## Why does straightening a chain in a packed monolayer cost $k_BT\ln L$ per bond?

**Question.** I am modelling an octadecyl layer on silicon dioxide at 450 K. In the ordered layer every chain is all-trans. In the disordered reference each chain is free to take gauche bonds, with weight $s=e^{-E_g/k_BT}$ per gauche bond, but two adjacent gauche bonds of opposite sign are forbidden. I was told that straightening a long chain then costs $k_BT\ln L$ per C–C bond, with

$$L=\frac{1+s+\sqrt{1+6s+s^2}}{2}.$$

Where does this come from, and what does it say about the cohesion that the ordered layer needs? I would like two derivations that don't lean on each other.

---

**Answer.** The formula follows from the rules you state. Below, one derivation grows the chain bond by bond, and the other counts whole conformations and finds the dominant kind.

### Conventions

Each C–C bond that has distinct rotational states is trans ($t$), gauche-plus ($g^+$) or gauche-minus ($g^-$). Trans has energy zero and weight 1; either gauche state has energy $E_g>0$ and weight $s$, so $0<s<1$. The adjacent pairs $g^+g^-$ and $g^-g^+$ have weight zero. "Bond" below means a bond with these three states, and $N$ is their number.

Let $Z_N$ be the sum of the weights of all allowed conformations. The free chain has conformational free energy $-k_BT\ln Z_N$. The all-trans chain is a single conformation of weight 1, so its free energy is zero. Straightening therefore costs

$$\Delta F_N=0-(-k_BT\ln Z_N)=k_BT\ln Z_N .$$

Both derivations have to find how $\ln Z_N$ grows with $N$.

### Derivation 1: grow the chain bond by bond

Let $T_n$ be the total weight of $n$-bond chains whose last bond is trans, and $G_n$ the total weight of those whose last bond is gauche, both signs together.

- A trans bond may follow anything: $T_{n+1}=T_n+G_n$.
- After a trans bond, two gauche states are open. After a gauche bond, the one of the same sign is open: $G_{n+1}=2sT_n+sG_n$.

The first bond is unrestricted, which is the same as starting from $T_0=1$, $G_0=0$. In matrix form,

$$\begin{pmatrix}T_{n+1}\\G_{n+1}\end{pmatrix}=\begin{pmatrix}1&1\\2s&s\end{pmatrix}\begin{pmatrix}T_n\\G_n\end{pmatrix}.$$

The eigenvalues $\lambda$ obey $(1-\lambda)(s-\lambda)-2s=0$, or

$$\lambda^2-(1+s)\lambda-s=0 .$$

The roots are $L$, as given in the question, and $M=1+s-L$. Their product is $-s$, so $M<0$. Since $L-|M|=L+M=1+s>0$, the root $L$ has the larger magnitude. Also $L>1+s$, because $\sqrt{1+6s+s^2}>1+s$.

To get the amplitudes, write $T_n=aL^n+bM^n$. The conditions $T_0=T_1=1$ give

$$a=\frac{1-M}{L-M}=\frac{L-s}{L-M},\qquad b=\frac{L-1}{L-M}.$$

Because $Z_N=T_N+G_N=T_{N+1}$,

$$Z_N=\frac{(L-s)L^{N+1}+(L-1)M^{N+1}}{L-M}.$$

As a check, $N=1$ gives $Z_1=1+2s$: one trans and two gauche states. The coefficient of $L^{N+1}$ is positive, and $|M|/L<1$, so for a long chain

$$\lim_{N\to\infty}\frac{\Delta F_N}{N}=k_BT\ln L .$$

### Derivation 2: count conformations and find the dominant kind

This route uses neither a recursion nor a matrix. Append one trans bond to the end of every $N$-bond chain. This is allowed after any bond and multiplies the weight by 1, so $Z_N$ is also the sum over chains of $n=N+1$ bonds that end in trans.

Sort these chains by the number $m$ of gauche bonds and the number $r$ of unbroken gauche runs.

- Dividing $m$ gauche bonds into $r$ non-empty ordered runs can be done in $\binom{m-1}{r-1}$ ways.
- Each run sits directly before one of the $n-m$ trans bonds, with at most one run at each: $\binom{n-m}{r}$ ways.
- All bonds in a run have the same sign, and runs separated by trans bonds choose their signs independently: $2^r$ ways.

Hence

$$Z_N=1+\sum_{m=1}^{n-1}\sum_{r=1}^{m}\binom{m-1}{r-1}\binom{n-m}{r}2^r s^m ,$$

where the leading 1 is the all-trans chain.

Set $x=m/n$ and $y=r/n$, and define

$$h(a,b)=a\ln a-b\ln b-(a-b)\ln(a-b).$$

Stirling's formula gives $\ln\binom{na}{nb}=n\,h(a,b)+O(\ln n)$. The identity $\binom{m-1}{r-1}=\frac rm\binom mr$ changes the logarithm by at most $\ln n$. Each non-zero term of the sum is thus $e^{n\phi(x,y)+O(\ln n)}$ with

$$\phi=x\ln s+y\ln2+h(x,y)+h(1-x,y).$$

No term is negative and there are at most $n^2$ of them, so $Z_N$ lies between its largest term and $n^2$ times that term. Dividing the logarithm by $n$ and letting $n\to\infty$ leaves the maximum of $\phi$.

Setting the derivatives with respect to $x$ and $y$ to zero gives

$$\frac{s\,x}{x-y}=\frac{1-x}{1-x-y},\qquad \frac{2(x-y)(1-x-y)}{y^2}=1 .$$

Call the common value in the first equation $\Lambda$. Then

$$\frac{x-y}{y}=\frac{s}{\Lambda-s},\qquad \frac{1-x-y}{y}=\frac1{\Lambda-1}.$$

Inserting these in the second equation yields

$$(\Lambda-s)(\Lambda-1)=2s .$$

With $y>0$ and $1-x-y>0$, we need $\Lambda>1$. The root that satisfies this is $\Lambda=L$.

This stationary point is the global maximum because $\phi$ is concave: $h$ has second derivatives

$$h_{aa}=-\frac{b}{a(a-b)},\quad h_{bb}=-\frac{a}{b(a-b)},\quad h_{ab}=\frac1{a-b},$$

so its Hessian has zero determinant and negative trace. Concavity survives the replacement of $a$ by $1-x$ and the addition of linear terms.

For the height of the maximum, collect terms:

$$\phi=x\ln\frac{s x}{x-y}+(1-x)\ln\frac{1-x}{1-x-y}+y\ln\frac{2(x-y)(1-x-y)}{y^2}.$$

The first two logarithms both equal $\ln L$ and the third is zero. So $\phi_{\max}=\ln L$, and since $N/n\to1$, the cost per bond is again $k_BT\ln L$.

This route also supplies the gauche fraction of the free chain. Eliminating $y$,

$$x=\frac{L-1}{2L-1-s}=\frac{L-1}{\sqrt{1+6s+s^2}} .$$

The free chain has mean energy $xE_g$ per bond. Straightening lowers the energy by $xE_g$ and lowers the entropy by $k_B\ln L+xE_g/T$. The cost is the entropy term minus the energy released.

### What the ordered layer needs

Let $w$ be the drop in *intermolecular* free energy per bond when free-chain conformations are replaced by packed all-trans chains. It is a difference between the two states, so any cohesion left in the disordered layer has already been subtracted. For long chains the total change per bond is $k_BT\ln L-w$, and the ordered layer is stable against the disordered one if

$$w>k_BT\ln L .$$

The threshold rises with temperature. From the quadratic for $L$, $s\,d\ln L/ds=x$, and therefore

$$\frac{d}{dT}(k_BT\ln L)=k_B\ln L+\frac{xE_g}{T}>0 .$$

It starts from zero at $T\to0$ and grows without bound, since $L\to1+\sqrt2$ at high temperature. A temperature-independent $w>0$ thus gives one ordering temperature, with the ordered layer stable below it.

### Numbers for the octadecyl model

Take an assumed gauche energy $E_g=$ 25 meV and an assumed, temperature-independent $w=$ 30 meV per bond. The results are those of this model layer.

| Quantity at 450 K | Value |
|---|---|
| gauche weight $s$ | 0.525 |
| growth factor $L$ | 1.81 |
| gauche fraction $x$ of the free chain | 0.387 |
| energy released per bond, $xE_g$ | 9.68 meV |
| entropy term per bond, $k_BT\ln L+xE_g$ | 32.8 meV |
| long-chain cost per bond, $k_BT\ln L$ | 23.1 meV |

An octadecyl chain attached through silicon has 17 C–C bonds. Turning the terminal methyl group by a third of a turn gives the same conformation, so the last bond is not counted and $N=16$. I give the C–C bond next to silicon the same weights as the others, and I keep the rotation about the Si–C bond the same in both states. The finite-chain formula then gives $\Delta F_{16}=$ 374 meV per chain, or 23.4 meV per counted bond. This is above the long-chain value because of the chain ends, and still below the assumed $w$, so the model layer is ordered at 450 K. In the long-chain limit the ordering temperature is 544 K.

The long-chain cost $k_BT\ln L$ rises with temperature and crosses the level $w$ just once, at 544 K. It is plotted per bond against $T$, with $E_g=$ 25 meV and $w=$ 30 meV held fixed. To the left of the crossing the cohesion exceeds the cost and the ordered layer is stable; to the right the disordered layer is.

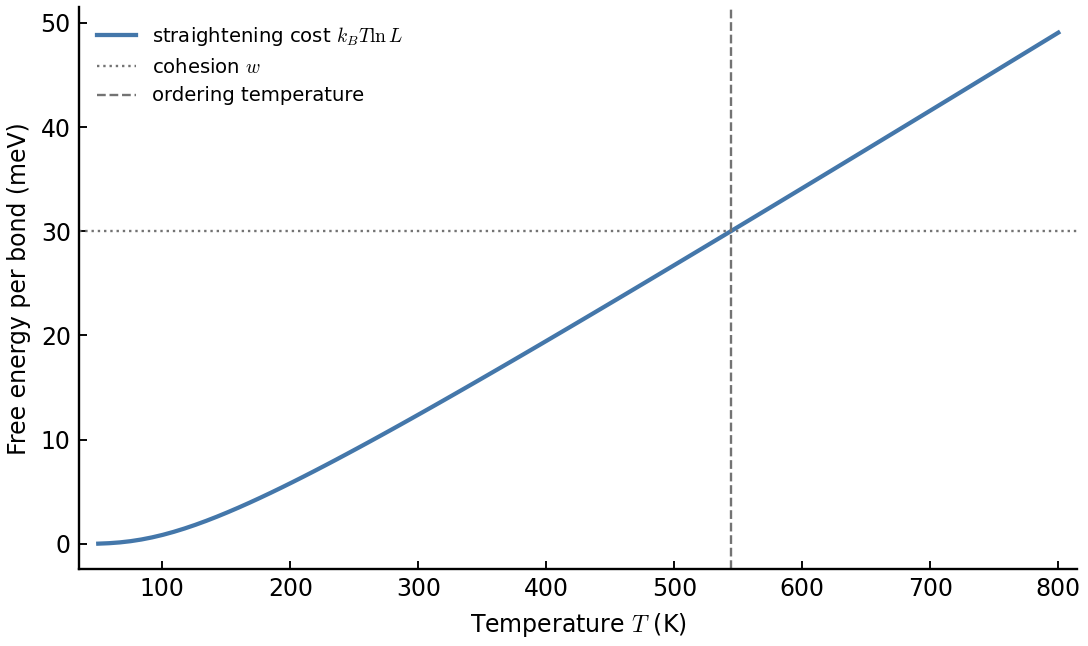

### What each route assumes

**Both routes** assume:

- three discrete states per bond, with the same $E_g$ along the chain and equal vibrational contributions in every state;
- no interaction along the chain beyond the forbidden adjacent pairs;
- a free reference chain whose conformations are not restricted by neighbours or by the oxide surface;
- an ordered state in which each chain has the single all-trans conformation.

**Derivation 1** uses the fact that the last bond alone decides which states may follow. It gives $Z_N$ for every $N$; a long chain is needed just for the last step, where $L^{N+1}$ dominates.

**Derivation 2** uses the fact that the sign rule makes each gauche run uniform, which permits direct counting. It needs $N\to\infty$ for Stirling's formula and for replacing the sum by its largest term. In return it shows which conformations dominate the free chain, and hence how the cost divides into energy and entropy.